# Loop gain of a leaky chip from its temperature response

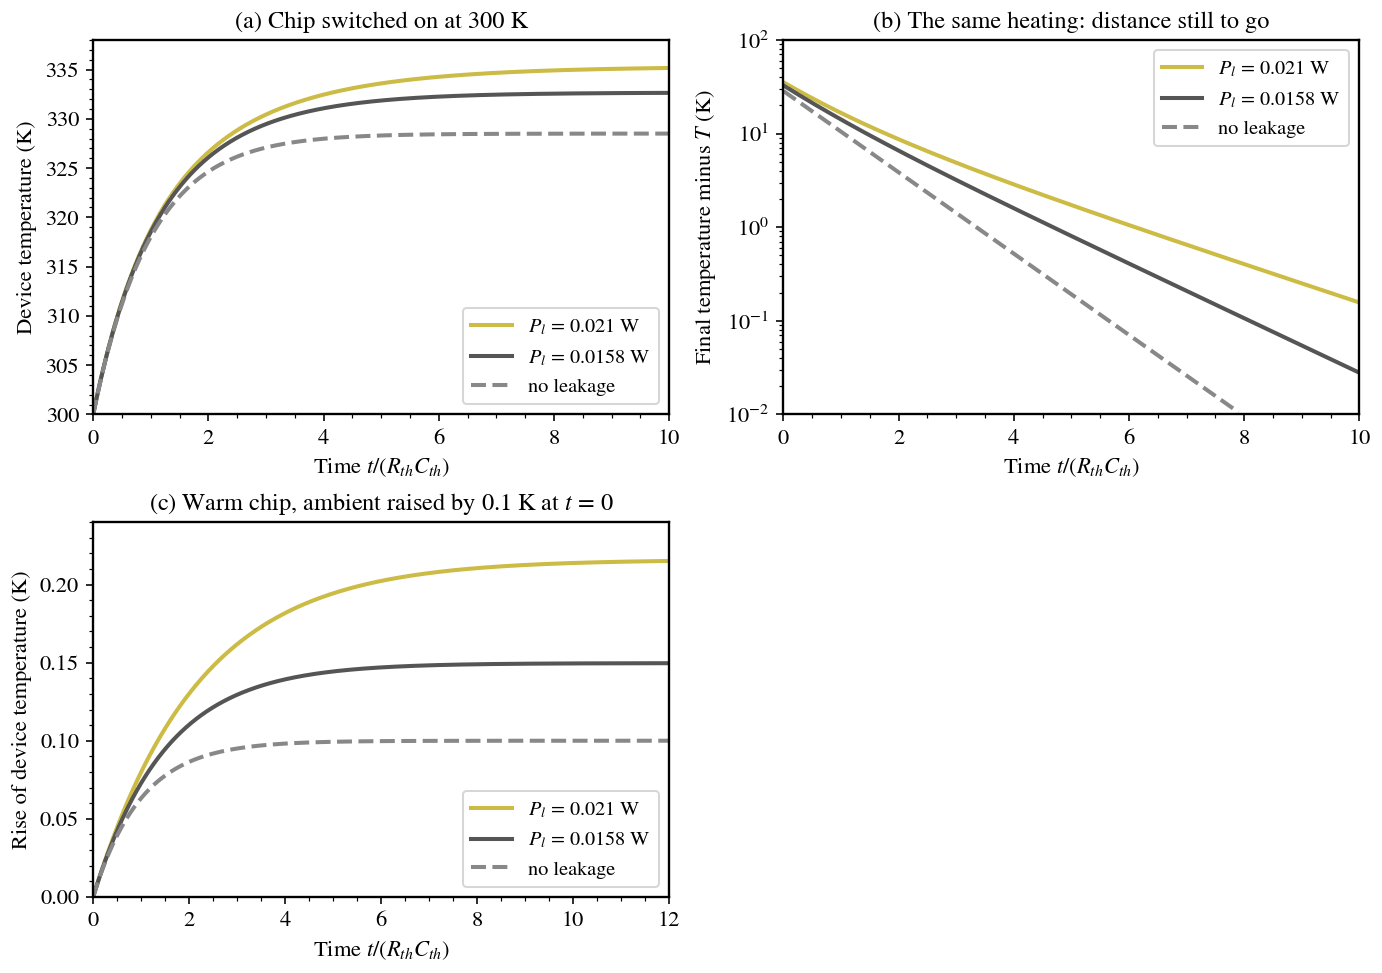

**Figure 1.** Calculated response of a chip with one uniform temperature $T$, constant switching power (1.9 W) and thermally activated leakage. $P_l$: leakage power at 300 K; $R_{th}$, $C_{th}$: thermal resistance and heat capacity. (a) Warm-up at 300 K ambient. (b) Remaining distance to steady state. (c) Response to a 0.1 K ambient step, starting from steady state.

The loop gain $G$, the extra steady heating in kelvin that leakage supplies per kelvin of device warming, follows from the temperature traces alone. A small ambient step is amplified by $1/(1-G)$. The dark grey plateau in Fig. 1c, at 0.15 K, therefore gives $G \approx 1-0.10/0.15 \approx 0.33$. The yellow plateau, treated the same way, puts $G$ slightly above one half.

Warm-up provides a check without an ambient step. Close to steady state, the remaining distance decays as $\exp[-(1-G)\,t/(R_{th}C_{th})]$. Between times 6 and 10, the dark grey curve in Fig. 1b falls from about 0.41 to 0.028 K, so $1-G \approx \ln(0.41/0.028)/4 \approx 0.67$, in agreement. The late slope is the one to use: the yellow curve starts steeper because leakage responds less to warming in the cooler chip. Feedback thus stretches the final settling time by the same factor as it amplifies the ambient step.

Timing: the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
